# Axial stiffness of a serpentine spring

A serpentine spring with $n$ connectors of length $c$ and a total of $n$ spans of length $b$ is pulled along its centre line. One end is clamped. The other is kept from rotating but is free to shift sideways. For even $n$, its axial stiffness $k$ is given by

$$\boxed{\;\frac1k=\frac{n\,b^2}{12E}\left(\frac{b}{I_b}+\frac{3c}{I_c}\right)\;}$$

Here $E$ is Young's modulus, and $I_b$ and $I_c$ are the second moments of area of a span and of a connector for bending in the plane of the spring. The derivation finds the bending moment, fixes the unknown end couple from the rotation condition, and integrates the curvature to get the displacement. A second route through the rotations checks the result.

## 1. Geometry

The spring lies in the $xy$ plane. Its centre line is the $x$ axis, and the pull acts along $+x$. All lengths are measured between the axes of the beams.

Follow the beam axis from the anchor A at $(0,0)$:

1. A half span runs from $y=0$ up to $y=b/2$ at $x=0$.
2. Connector 1 runs along $x$ from $0$ to $c$ at $y=b/2$.
3. A full span runs down to $y=-b/2$ at $x=c$.
4. Connector 2 runs from $x=c$ to $2c$ at $y=-b/2$.
5. The pattern continues until connector $n$ has been passed. A half span then returns to the centre line at the moving end B, at $(nc,0)$.

Connector $j$ therefore lies at

$$y_j=(-1)^{j-1}\,\frac b2,\qquad j=1,\dots,n .$$

There are $n-1$ full spans and two half spans, so the total span length is $nb$. The total connector length is $nc$. For even $n$, half of the connectors lie at $+b/2$ and half at $-b/2$, and the last half span approaches the centre line from below.

## 2. Premises and sign conventions

- The material is linear elastic with one modulus $E$, and the spring is free of stress before it is loaded.
- The members are slender beams that bend in the plane. Their stretching and shear strain are set to zero.
- The corners are rigid right angles of zero size.
- Rotations are small, and equilibrium is written on the undeformed shape.
- End A is clamped. At B the rotation is zero and the sideways force is zero. The load at B is a force $F$ along $+x$ and a couple $C$, which the guide supplies to prevent rotation.
- No load acts between A and B.

Let $s$ be the arc length from A to B, and let $\theta(s)$ be the rotation of the beam, positive counterclockwise. The displacement components are $u$ along $x$ and $v$ along $y$. The bending moment $M(s)$ is the moment that the part beyond $s$ exerts on the part before $s$, also positive counterclockwise. With this choice,

$$\frac{d\theta}{ds}=\frac{M}{EI},\qquad(1)$$

where $I=I_b$ in spans and $I=I_c$ in connectors.

## 3. Bending moment

Cut the spring at a point $(x,y)$. The part beyond the cut transmits the end couple $C$ and the moment of the end force about the cut. The lever arm from the cut to B is $(nc-x,\,-y)$, and the force is $(F,0)$. The counterclockwise moment of the force is

$$(nc-x)\cdot 0-(-y)\,F=Fy .$$

Hence

$$M=C+Fy .\qquad(2)$$

The coordinate $x$ is absent because the sideways force is zero. In a span the moment varies linearly with $y$. In connector $j$ it has the constant value $C+Fy_j$.

## 4. The end couple

Both ends have zero rotation. Integrating (1) from A to B gives

$$0=\theta_B-\theta_A=\frac1E\int_A^B\frac{C+Fy}{I}\,ds .$$

Define three integrals over the beam axis:

$$S_0=\int\frac{ds}{I},\qquad S_1=\int\frac{y\,ds}{I},\qquad S_2=\int\frac{y^2\,ds}{I}.$$

The rotation condition becomes

$$C\,S_0+F\,S_1=0 .\qquad(3)$$

Now evaluate $S_1$ for even $n$. Arc length is positive in both directions of travel, so $ds=|dy|$ in the spans.

- Each full span contributes $\frac1{I_b}\int_{-b/2}^{b/2}y\,dy=0$.
- The first half span contributes $\frac1{I_b}\int_0^{b/2}y\,dy=\frac{b^2}{8I_b}$.
- The last half span contributes $\frac1{I_b}\int_{-b/2}^0y\,dy=-\frac{b^2}{8I_b}$.
- Each upper connector contributes $+\frac{bc}{2I_c}$ and each lower one $-\frac{bc}{2I_c}$. Their numbers are equal.

All contributions cancel, so $S_1=0$. Since $S_0>0$, equation (3) gives

$$C=0,\qquad M=Fy\qquad(n\text{ even}).\qquad(4)$$

The guide at B prevents rotation, yet the couple it has to supply is zero.

## 5. From curvature to axial displacement

A short piece of the beam axis has components $(dx,dy)$. A small counterclockwise rotation $\theta$ changes them by

$$du=-\theta\,dy,\qquad dv=\theta\,dx .\qquad(5)$$

With $u_A=0$, the axial displacement of B is

$$u_B=-\int_A^B\theta\,\frac{dy}{ds}\,ds .$$

Integrate by parts. Both $\theta$ and $y$ are continuous at the corners, so the boundary terms of adjoining members cancel there. What remains is

$$u_B=-\big[\theta y\big]_A^B+\int_A^B y\,\frac{d\theta}{ds}\,ds .$$

The bracket vanishes because $\theta=0$ at both ends. Using (1) and (4),

$$u_B=\int_A^B\frac{yM}{EI}\,ds=\frac FE\,S_2 .\qquad(6)$$

## 6. Evaluating the compliance

For a full span,

$$\int_{-b/2}^{b/2}y^2\,dy=\frac{b^3}{12}.$$

Each half span gives half of this, $b^3/24$, because $y^2$ is even in $y$. The $n-1$ full spans and two half spans together contribute

$$\frac1{I_b}\left[(n-1)\frac{b^3}{12}+2\,\frac{b^3}{24}\right]=\frac{n\,b^3}{12I_b}.$$

In every connector $y^2=b^2/4$. The $n$ connectors contribute

$$\frac{n\,c\,b^2}{4I_c}.$$

The sum is

$$S_2=\frac{n\,b^3}{12I_b}+\frac{n\,c\,b^2}{4I_c}
=\frac{n\,b^2}{12}\left(\frac b{I_b}+\frac{3c}{I_c}\right).$$

Since $1/k=u_B/F=S_2/E$, this is the boxed formula.

It is convenient to write

$$p=\frac b{I_b},\qquad q=\frac c{I_c},\qquad \frac1k=\frac{n\,b^2(p+3q)}{12E}.\qquad(7)$$

The connectors supply the fraction $3q/(p+3q)$ of the compliance. At fixed $b$, $c$ and cross-sections, doubling $n$ halves the stiffness.

## 7. Check by following the rotation

The same displacement follows from (5) without integration by parts. This route also gives the largest rotation and the sideways shift.

Start at A with $\theta=0$ and use $M=Fy$.

- In the first half span, $\theta=Fy^2/(2EI_b)$. At its upper end, $\theta=Fbp/(8E)$.
- Connector 1 carries the moment $Fb/2$ and adds $Fbq/(2E)$.
- The next span runs downwards. Its upper half adds $Fbp/(8E)$, and its lower half takes the same amount away.
- Connector 2 carries the moment $-Fb/2$ and removes $Fbq/(2E)$. The rotation is then again $Fbp/(8E)$.
- In the lower half of the next upward span, the rotation falls by $Fbp/(8E)$ and reaches zero at the centre line.

From there the pattern repeats. For even $n$ the last half span brings the rotation to zero at B, as required.

The largest rotation occurs where a downward span crosses the centre line:

$$\theta_{\max}=\frac{Fb}{E}\left(\frac p8+\frac q2+\frac p8\right)=\frac{Fb(p+2q)}{4E}.\qquad(8)$$

The rotations in the spans are therefore

$$\theta_{\text{up}}=\frac{Fy^2}{2EI_b},\qquad
\theta_{\text{down}}=\theta_{\max}-\frac{Fy^2}{2EI_b}.$$

The two half spans together form one upward span. There are thus $n/2$ upward and $n/2$ downward spans. By (5), upward spans contribute $-\int\theta\,dy$ with $y$ increasing. Downward spans contribute the same integral with a positive sign when its limits run from $-b/2$ to $b/2$. Therefore

$$u_B=\frac n2\int_{-b/2}^{b/2}\left(\theta_{\text{down}}-\theta_{\text{up}}\right)dy
=\frac n2\left(b\,\theta_{\max}-\frac{Fb^3}{12EI_b}\right).$$

Insert (8) and $b/I_b=p$:

$$u_B=\frac{nFb^2}{2E}\left(\frac{p+2q}{4}-\frac p{12}\right)
=\frac{nFb^2(p+3q)}{12E}.$$

This agrees with (7).

## 8. The sideways shift

Spans have $dx=0$, so by (5) they contribute nothing to $v_B$. Within each connector the rotation varies linearly between $Fbp/(8E)$ and $Fbp/(8E)+Fbq/(2E)$. Its mean is

$$\bar\theta=\frac{Fb}{E}\left(\frac p8+\frac q4\right)=\frac{\theta_{\max}}2 .$$

The total connector length is $nc$, hence

$$v_B=nc\,\bar\theta=\frac{F\,n\,b\,c\,(p+2q)}{8E}.\qquad(9)$$

The shift is positive: B moves towards the side on which the first half span lies. Dividing by $u_B$ gives

$$\frac{v_B}{u_B}=\frac{3c\,(p+2q)}{2b\,(p+3q)} .\qquad(10)$$

This ratio does not depend on $n$. A guide that blocked the shift would have to exert a sideways force, which would add an $x$-dependent term to (2). The free sideways motion is therefore part of the premises of the boxed formula.

## 9. Where the even number enters

For odd $n$ the last connector lies at $+b/2$, and both half spans lie above the centre line. One upper connector has no lower partner. Then

$$S_1=\frac{b^2}{4I_b}+\frac{bc}{2I_c}=\frac b4\,(p+2q),\qquad S_0=n(p+q).$$

Equation (3) now gives the nonzero couple $C=-FS_1/S_0$. The displacement is

$$u_B=\frac1E\left(CS_1+FS_2\right)=\frac FE\left(S_2-\frac{S_1^2}{S_0}\right).$$

The integral $S_2$ has the same form as before, because $y^2$ does not distinguish the two sides. Thus

$$\frac1k=\frac{n\,b^2(p+3q)}{12E}-\frac{b^2(p+2q)^2}{16\,n\,E\,(p+q)}\qquad(n\text{ odd}).\qquad(11)$$

The subtracted term is positive. An odd spring is therefore stiffer than the even-$n$ expression would give when evaluated at the same odd $n$.

## 10. Rectangular beams

Let all members have thickness $t$ normal to the plane, and let the in-plane widths be $w_b$ for spans and $w_c$ for connectors. Bending in the plane involves the cube of the in-plane width:

$$I_b=\frac{t\,w_b^3}{12},\qquad I_c=\frac{t\,w_c^3}{12}.$$

Insertion into the boxed formula cancels the factor 12:

$$k=\frac{E\,t}{n\,b^2\left(\dfrac b{w_b^3}+\dfrac{3c}{w_c^3}\right)}.\qquad(12)$$

The stiffness is proportional to the thickness. If both widths are doubled at fixed $b$, $c$ and $t$, it grows by a factor of 8.

## 11. Illustration: polysilicon meander of a micromirror

Consider one meander of a micromirror suspension. End A is fixed to the chip. End B is attached to a mirror frame that is guided as in the premises: it does not rotate, and it exerts no sideways force. The polysilicon is modelled as isotropic with an assumed Young's modulus of 160 GPa. The results are those of this model.

| Quantity | Value |
|---|---|
| Number of connectors $n$ | 6 |
| Span length $b$ | 40 µm |
| Connector length $c$ | 10 µm |
| Span width $w_b$ | 2 µm |
| Connector width $w_c$ | 3 µm |
| Thickness $t$ | 2 µm |
| Prescribed axial displacement $u_B$ | 0.5 µm |

The second moments of area are $I_b=$ 1.33 µm⁴ and $I_c=$ 4.50 µm⁴. They give $p=$ 30 µm⁻³ and $q=$ 2.22 µm⁻³.

Equation (7) gives an axial stiffness of

$k=$ 5.45 N/m.

The connectors supply 18.2 % of the compliance. The prescribed displacement requires a force $F=ku_B=$ 2.73 × 10⁻⁶ N.

From (8), the largest rotation is 0.00587 rad. This is below 1/100 rad, in keeping with the premise of small rotations. From (9), end B shifts sideways by 0.176 µm, and the guide must leave this motion free for the calculated stiffness to apply.

The span width $w_b$ is varied in the plot of the axial stiffness $k$ from (7), with $n=$ 6, $b=$ 40 µm, $c=$ 10 µm, $w_c=$ 3 µm, $t=$ 2 µm and $E=$ 160 GPa held fixed. For narrow spans the stiffness approaches the line for bending of the spans alone, which rises as $w_b^3$; for wide spans it levels off towards the limit set by the connectors. The two limits cross at $w_b=$ 3.30 µm, where spans and connectors contribute equally to the compliance and $k$ is half of either limit.

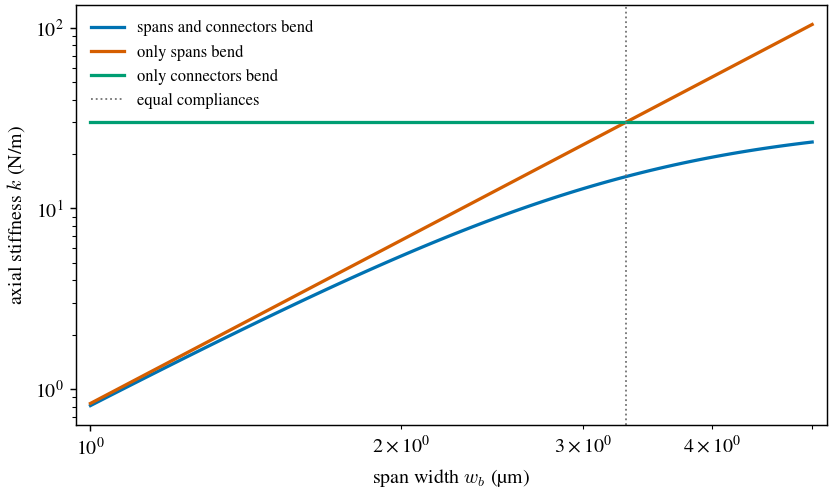

